# Plasmon frequencies and the attraction between metal sheets

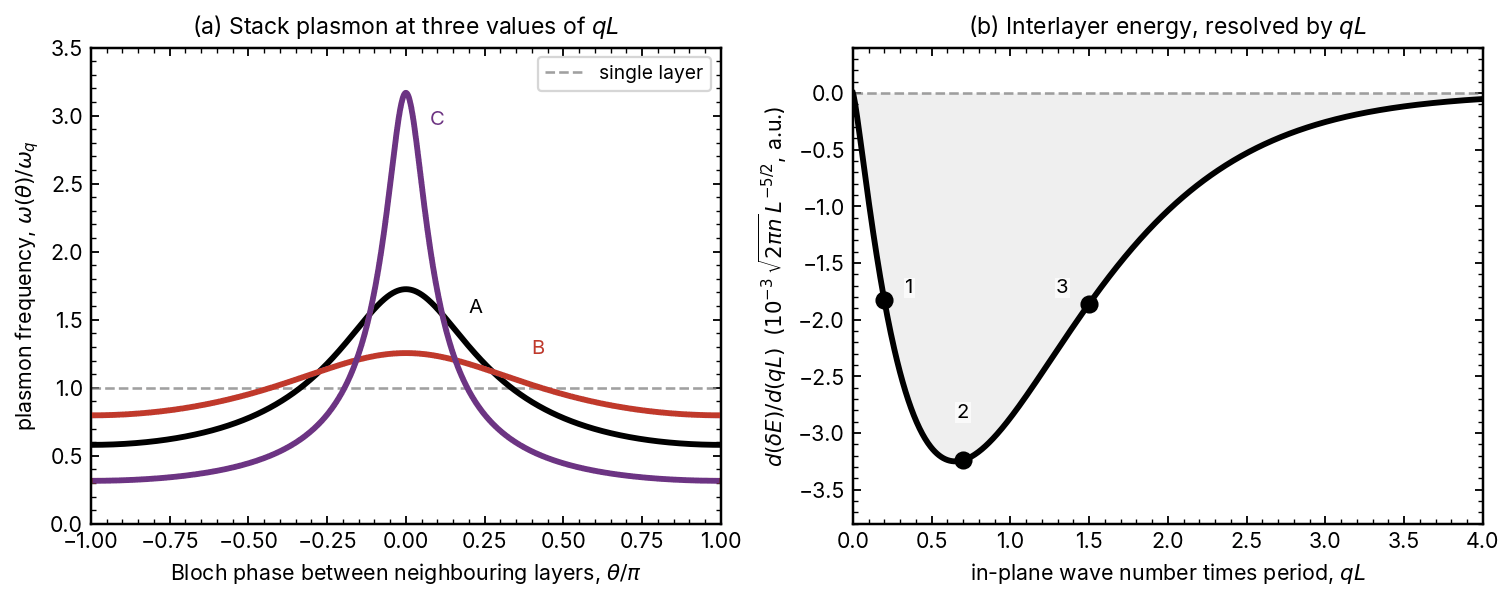

The figure shows calculations for a model stack of thin, widely spaced metal sheets. Electrons stay in their own sheets but feel each other's electric fields. Their collective oscillations are plasmons, with wave number $q$ along the sheets; $L$ is the sheet spacing.

**Left panel.** Frequency, relative to a lone sheet's $\omega_q$, is plotted against the phase step $\theta$ between neighbours. Three symmetric humps peak at the centre, where all sheets oscillate in step. Purple C is a narrow spike reaching about 3.2; black A is broader and lower; red B is the flattest. All three fall below the dashed lone-sheet line at 1 towards the edges, where neighbours oscillate oppositely.

**Right panel.** One black curve shows how much each $qL$ contributes to the interlayer energy. It starts at zero, plunges to a minimum near $qL=0.65$, then climbs slowly back towards zero. Dot 1 is on the steep descent at $qL=0.2$, dot 2 is near the bottom at 0.7, and dot 3 is on the climb at 1.5. Dots 1 and 3 are almost level.

**What it means.** A hump's height reveals its dot. For small $qL$, the peak is about $\sqrt{2/(qL)}$, so C gives $qL\approx2/3.2^2\approx0.2$: dot 1. Lower peaks mean larger $qL$, so A is dot 2 and B dot 3.

Even at absolute zero, each plasmon keeps an energy $\hbar\omega/2$. If the frequency averaged over all phases lies below $\omega_q$, the sheets attract. C's average is clearly low, by about a quarter: its spike is too narrow to offset the deep troughs beside it. B's rise and dip seem to cancel.

Yet dot 3 is as low as dot 1. The right panel multiplies the average drop by a weight proportional to $(qL)^{3/2}$: one power because shorter waves are more numerous, half a power because $\omega_q\propto\sqrt q$. From dot 1 to dot 3 this weight grows by $(1.5/0.2)^{3/2}\approx21$, so B's average drop must be about 20 times smaller than C's, roughly 1%. The energy curve exposes a drop the eye misses among the frequencies.